\section*{One- and two-centre energy partitioning and the gradient in CNDO/2}

\subsection*{Statement}

A closed-shell molecule has atoms $A$ with core charges $Z_Ae$, separations $R_{AB}$, and real valence orbitals $\mu,\nu,\dots$ whose axes are fixed in space. Put $\kappa=e^2/4\pi\varepsilon_0$. The coefficient vectors $c_i$ of the doubly occupied molecular orbitals define the density matrix $P=2\sum_i c_ic_i^{T}$, and with it the populations, net charges and bond indices
\begin{equation}
P_{AA}=\sum_{\mu\in A}P_{\mu\mu},\qquad Q_A=Z_A-P_{AA},\qquad W_{AB}=\sum_{\mu\in A}\sum_{\nu\in B}P_{\mu\nu}^2 .
\end{equation}
The premises are those of CNDO/2 (complete neglect of differential overlap):
\begin{enumerate}
\item The basis is taken as orthonormal, so that $c_i^{T}c_j=\delta_{ij}$ at every geometry.
\item The electron repulsion integrals, in charge-cloud notation, are $(\mu\nu|\lambda\sigma)=\delta_{\mu\nu}\delta_{\lambda\sigma}\gamma_{AB}$ for $\mu\in A$, $\lambda\in B$. For $A\ne B$, $\gamma_{AB}$ is a differentiable function of $R_{AB}$.
\item The core Hamiltonian has $H_{\mu\mu}=U_\mu-\sum_{B\ne A}Z_B\gamma_{AB}$ for $\mu\in A$, and $H_{\mu\nu}=0$ between different orbitals of one atom. Between atoms, $H_{\mu\nu}=\beta_{\mu\nu}$, a constant times an overlap function that is differentiable in the nuclear positions.
\item $U_\mu$ and $\gamma_{AA}$ are independent of geometry, and the cores repel as point charges.
\end{enumerate}

\textbf{Partitioning.} The Hartree--Fock energy is
\begin{align}
E&=\sum_A E_A+\sum_{A<B}E_{AB},\label{eq:sum}\\
E_A&=\sum_{\mu\in A}P_{\mu\mu}U_\mu+\gamma_{AA}\left(\tfrac12P_{AA}^2-\tfrac14W_{AA}\right),\label{eq:one}\\
E_{AB}&=2\sum_{\mu\in A}\sum_{\nu\in B}P_{\mu\nu}\beta_{\mu\nu}-\tfrac12\gamma_{AB}W_{AB}+Q_AQ_B\gamma_{AB}+Z_AZ_B\left(\frac{\kappa}{R_{AB}}-\gamma_{AB}\right).\label{eq:two}
\end{align}
The four parts of $E_{AB}$ are called the resonance, exchange, charge and core terms.

\textbf{Gradient.} If $P$ is self-consistent and differentiable in a nuclear coordinate $X$, then
\begin{equation}
\begin{split}
\frac{dE}{dX}=\sum_{A<B}\left(\frac{\partial E_{AB}}{\partial X}\right)_{\!P}
=\sum_{A<B}\Bigg\{&2\sum_{\mu\in A}\sum_{\nu\in B}P_{\mu\nu}\frac{\partial\beta_{\mu\nu}}{\partial X}\\
&+\left[\left(Q_AQ_B-Z_AZ_B-\tfrac12W_{AB}\right)\gamma_{AB}'-\frac{\kappa Z_AZ_B}{R_{AB}^2}\right]\frac{\partial R_{AB}}{\partial X}\Bigg\},
\end{split}
\label{eq:grad}
\end{equation}
where a prime denotes the derivative with respect to the separation. The force is $-dE/dX$. It contains neither a derivative of $P$ nor a Pulay term.

\subsection*{Proof}

The closed-shell Hartree--Fock energy is
\begin{equation}
E=\sum_{\mu\nu}P_{\mu\nu}H_{\mu\nu}+\tfrac12\sum_{\mu\nu\lambda\sigma}P_{\mu\nu}P_{\lambda\sigma}\left[(\mu\nu|\lambda\sigma)-\tfrac12(\mu\lambda|\nu\sigma)\right]+\sum_{A<B}\frac{\kappa Z_AZ_B}{R_{AB}} .
\end{equation}
Premise 2 reduces the middle sum to $\sum_{A,B}\gamma_{AB}(\tfrac12P_{AA}P_{BB}-\tfrac14W_{AB})$. Its terms with $A=B$, together with the $U_\mu$, give Eq.~\eqref{eq:one}. Each pair of different atoms occurs twice in it. Adding the core attractions of premise 3 gives that pair the electrostatic energy
\begin{equation}
(P_{AA}P_{BB}-P_{AA}Z_B-P_{BB}Z_A)\,\gamma_{AB}=(Q_AQ_B-Z_AZ_B)\,\gamma_{AB},
\end{equation}
which, with the resonance, exchange and core repulsion energies, makes up Eq.~\eqref{eq:two}.

The Fock matrix $F_{\mu\nu}=\partial E/\partial P_{\mu\nu}$ has, for $\mu\in A$ and $\nu\in B$ (the same atom or another), the elements
\begin{equation}
\begin{aligned}
F_{\mu\mu}&=U_\mu+\left(P_{AA}-\tfrac12P_{\mu\mu}\right)\gamma_{AA}-\sum_{C\ne A}Q_C\gamma_{AC},\\
F_{\mu\nu}&=H_{\mu\nu}-\tfrac12P_{\mu\nu}\gamma_{AB}\qquad(\mu\ne\nu).
\end{aligned}
\label{eq:fock}
\end{equation}
By the chain rule, $dE/dX=(\partial E/\partial X)_P+\operatorname{tr}(F\,dP/dX)$. In a basis with metric $M$, self-consistency means $Fc_i=\epsilon_iMc_i$ with $c_i^{T}Mc_i=1$. Differentiating the normalisation gives
\begin{equation}
\operatorname{tr}\left(F\frac{dP}{dX}\right)=4\sum_i\epsilon_i\,\frac{dc_i^{T}}{dX}Mc_i=-2\sum_i\epsilon_i\,c_i^{T}\frac{dM}{dX}c_i .
\end{equation}
This is the Pulay term. By premise 1, $M$ is the unit matrix, so the term vanishes; the overlap function inside $\beta_{\mu\nu}$ belongs to $H$ and is differentiated with it. By premise 4, $E_A$ is constant at fixed $P$. Differentiating Eq.~\eqref{eq:two} then gives Eq.~\eqref{eq:grad}.

\subsection*{Two-orbital model of LiF}

Take two electrons, a valence s orbital $a$ on lithium (atom $A$) and a valence p$\sigma$ orbital $b$ on fluorine (atom $B$). The other six valence electrons of fluorine are counted with its core, so $Z_A=Z_B=1$. At separation $R$ the assumed distance laws are
\begin{equation}
\beta_{ab}=-t=-t_0\exp(-R/\rho),\qquad \gamma_{AB}=\gamma=\frac{\kappa}{\sqrt{R^2+\ell^2}},
\end{equation}
with positive $t_0$, $\rho$ and $\ell$. One normalised, doubly occupied orbital has the density matrix
\begin{equation}
P=\begin{pmatrix}1-q&p\\p&1+q\end{pmatrix},\qquad p=\sqrt{1-q^2},
\end{equation}
where the positive sign of $p$ gives the lower energy because $t>0$. Hence $Q_A=-Q_B=q$ and $W_{AB}=p^2$, and Eqs.~\eqref{eq:one} and \eqref{eq:two} become
\begin{equation}
\begin{aligned}
E_A&=(1-q)U_a+\tfrac14(1-q)^2\gamma_{AA},\\
E_B&=(1+q)U_b+\tfrac14(1+q)^2\gamma_{BB},\\
E_{AB}&=-2pt-\tfrac12p^2\gamma-q^2\gamma+\left(\frac{\kappa}{R}-\gamma\right).
\end{aligned}
\label{eq:parts}
\end{equation}
Their sum is
\begin{equation}
E(q,R)=U_a+U_b+\tfrac14(\gamma_{AA}+\gamma_{BB})-\Delta q+\eta q^2-2tp+\frac{\kappa}{R}-\tfrac{3}{2}\gamma ,
\label{eq:model}
\end{equation}
with
\begin{equation}
\Delta=U_a-U_b+\tfrac12(\gamma_{AA}-\gamma_{BB}),\qquad \eta=\tfrac14(\gamma_{AA}+\gamma_{BB})-\tfrac12\gamma .
\end{equation}
We take $0<2\eta<\Delta$. Writing $E_q=\partial E/\partial q$, and likewise for other derivatives in $q$ and $R$, the stationarity condition is
\begin{equation}
E_q=-\Delta+2\eta q+\frac{2tq}{p}=0 .
\label{eq:scf}
\end{equation}
Equation~\eqref{eq:fock} gives $(FP-PF)_{ab}=-pE_q$, so this is also the condition of self-consistency. Since $E_{qq}=2\eta+2t/p^3>0$, and $E_q$ rises from $-\Delta$ at $q=0$ to infinity as $q\to1$, there is a single minimum, with $0<q<1$.

\subsection*{Closed-form solution}

Put $\tau=2t/\Delta$, $k=2\eta/\Delta$, $g=\tau-k$, and
\begin{equation}
q=\frac{2u}{1+u^2},\qquad p=\frac{1-u^2}{1+u^2},\qquad 0<u<1 .
\label{eq:qu}
\end{equation}
Equation~\eqref{eq:scf} becomes
\begin{equation}
u^4+2gu^3+2(\tau+k)u-1=0 .
\end{equation}
The left side equals $(u^2+gu+z)^2-(ru-s)^2$, with $r=\sqrt{g^2+2z}$ and $s=\sqrt{1+z^2}$, provided that $rs=\tau+k-gz$. The square of this condition is
\begin{equation}
z^3+mz-2\tau k=0,\qquad m=1+\tau^2-k^2>0,
\end{equation}
whose one real root is, by Cardano's formula,
\begin{equation}
z=Y-\frac{m}{3Y},\qquad Y=\left(\tau k+\sqrt{\tau^2k^2+(m/3)^3}\right)^{1/3}.
\end{equation}
The cubic is negative at $z=0$ and equals $g^2+2(1-k^2)>0$ at $z=1$. Thus $0<z<1$ and $\tau+k-gz>0$, so the unsquared condition holds too. The factor $u^2+(g+r)u-(s-z)$ of the quartic has the root
\begin{equation}
u=\sqrt{w^2+s-z}-w,\qquad w=\tfrac12(g+r).
\label{eq:u}
\end{equation}
Because $w>0$ and $0<s-z<1$, this root lies between 0 and 1. Equations~\eqref{eq:qu} and \eqref{eq:u} therefore give the self-consistent charge $q(R)$.

\subsection*{Comparison with the general statement}

Along the solution, $dE/dR=E_R+E_q\,dq/dR$, and the last term vanishes by Eq.~\eqref{eq:scf}. Differentiating Eq.~\eqref{eq:model}, with $\eta'=-\gamma'/2$, gives
\begin{equation}
\frac{dE}{dR}=\frac{2pt}{\rho}-\tfrac12(3+q^2)\gamma'-\frac{\kappa}{R^2},\qquad \gamma'=-\frac{\kappa R}{(R^2+\ell^2)^{3/2}} .
\label{eq:modelgrad}
\end{equation}
This is Eq.~\eqref{eq:grad}, since $2P_{ab}\beta_{ab}'=2pt/\rho$ and $Q_AQ_B-Z_AZ_B-\tfrac12W_{AB}=-\tfrac12(3+q^2)$.

The separate parts of the energy do respond to the change of $P$. Differentiating Eq.~\eqref{eq:scf} gives
\begin{equation}
\frac{dq}{dR}=-\frac{E_{qR}}{E_{qq}},\qquad E_{qR}=-q\left(\gamma'+\frac{2t}{\rho p}\right).
\end{equation}
The one-centre energies then change at the rate
\begin{equation}
\Lambda=\frac{d(E_A+E_B)}{dR}=\left[\tfrac12(\gamma_{AA}+\gamma_{BB})\,q-\Delta\right]\frac{dq}{dR},
\label{eq:lambda}
\end{equation}
and, because $E_q=0$, the two-centre energy carries the opposite contribution:
\begin{equation}
\frac{dE_{AB}}{dR}=\left(\frac{\partial E_{AB}}{\partial R}\right)_{\!P}-\Lambda .
\label{eq:cancel}
\end{equation}

\subsection*{Numbers}

The assumed parameters are $U_a=-6$~eV, $U_b=-20$~eV, $\gamma_{AA}=6$~eV, $\gamma_{BB}=16$~eV, $t_0=12$~eV, $\rho=1$~\AA{} and $\ell=2$~\AA; all results below are the model's. They give $\Delta=9.0$~eV, and $0<2\eta<\Delta$ holds over the tabulated range. Energies are in eV and their derivatives in eV/\AA. The rows marked ``difference'' are central differences with step $\pm0.0001$~\AA, with $q$ recomputed from Eq.~\eqref{eq:scf} at each displaced separation.

\begin{center}
\begin{tabular}{lrrr}
\hline
$R$ (\AA) & $1.0$ & $1.5$ & $2.0$\\
\hline
$q$ & $0.583$ & $0.704$ & $0.797$\\
$E_A$ & $-2.240$ & $-1.644$ & $-1.155$\\
$E_B$ & $-21.639$ & $-22.466$ & $-23.024$\\
resonance term & $-7.172$ & $-3.803$ & $-1.961$\\
exchange term & $-2.124$ & $-1.452$ & $-0.928$\\
charge term & $-2.191$ & $-2.856$ & $-3.236$\\
core term & $7.960$ & $3.840$ & $2.109$\\
$E_{AB}$ & $-3.527$ & $-4.270$ & $-4.015$\\
$E$ & $-27.405$ & $-28.381$ & $-28.195$\\
\hline
$(\partial E_{AB}/\partial R)_P$, Eq.~\eqref{eq:modelgrad} & $-5.0770$ & $-0.1811$ & $0.6745$\\
$dE/dR$, difference & $-5.0770$ & $-0.1811$ & $0.6745$\\
$\Lambda$, Eq.~\eqref{eq:lambda} & $-0.6865$ & $-0.2694$ & $-0.0365$\\
$dE_{AB}/dR$, difference & $-4.3905$ & $0.0883$ & $0.7110$\\
\hline
\end{tabular}
\end{center}

The derivative of $E_{AB}$ at fixed $P$ reproduces the slope of the total energy, whereas the slope of $E_{AB}$ along the solution differs from it by $-\Lambda$, as Eq.~\eqref{eq:cancel} requires.

The gradient \eqref{eq:modelgrad} vanishes at $R_e=1.554$~\AA, where $q=0.716$ and $W_{AB}=0.488$. There $dE_{AB}/dR=-\Lambda=0.235$~eV/\AA, so the two-centre energy by itself is not stationary at $R_e$. Differentiating the gradient once more brings in the response of the density:
\begin{equation}
\frac{d^2E}{dR^2}=E_{RR}-\frac{E_{qR}^2}{E_{qq}} .
\end{equation}
At $R_e$ the fixed-density term is $3.93$~eV/\AA$^2$, and charge relaxation lowers it by $0.88$~eV/\AA$^2$. The resulting force constant, $3.05$~eV/\AA$^2$, is positive, so $R_e$ is the equilibrium bond length of the model.

The slope of $E_{AB}$ along the solution passes through zero at a shorter separation than the gradient $dE/dR$, so the two-centre energy alone would give a bond shorter than $R_e=1.554$~\AA. Both slopes are plotted against $R$ for the parameters above, together with the one-centre rate $\Lambda$ that separates them. They meet where $\Lambda$ changes sign, which by Eq.~\eqref{eq:lambda} happens when the charge reaches $q=2\Delta/(\gamma_{AA}+\gamma_{BB})=0.818$.

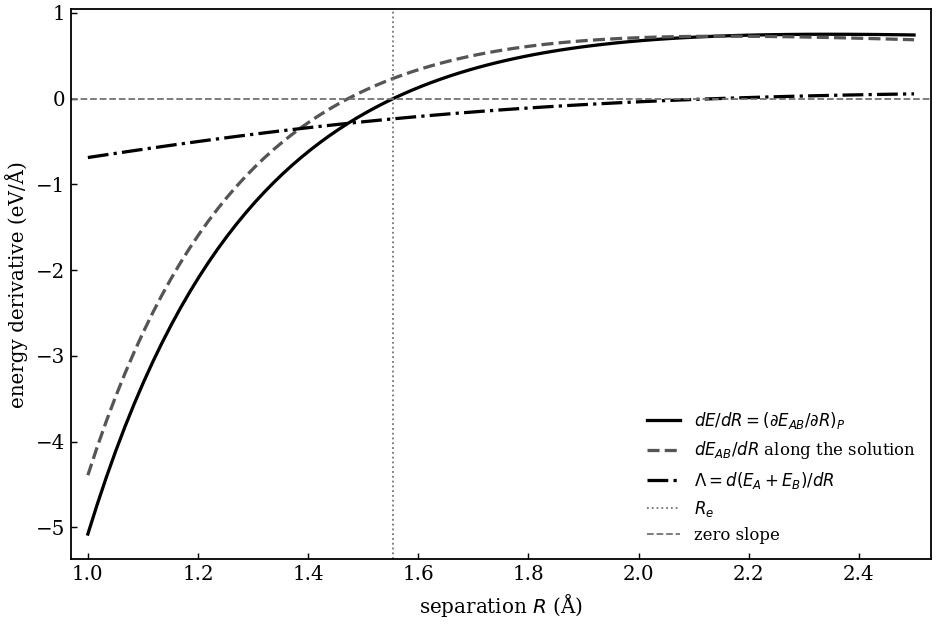

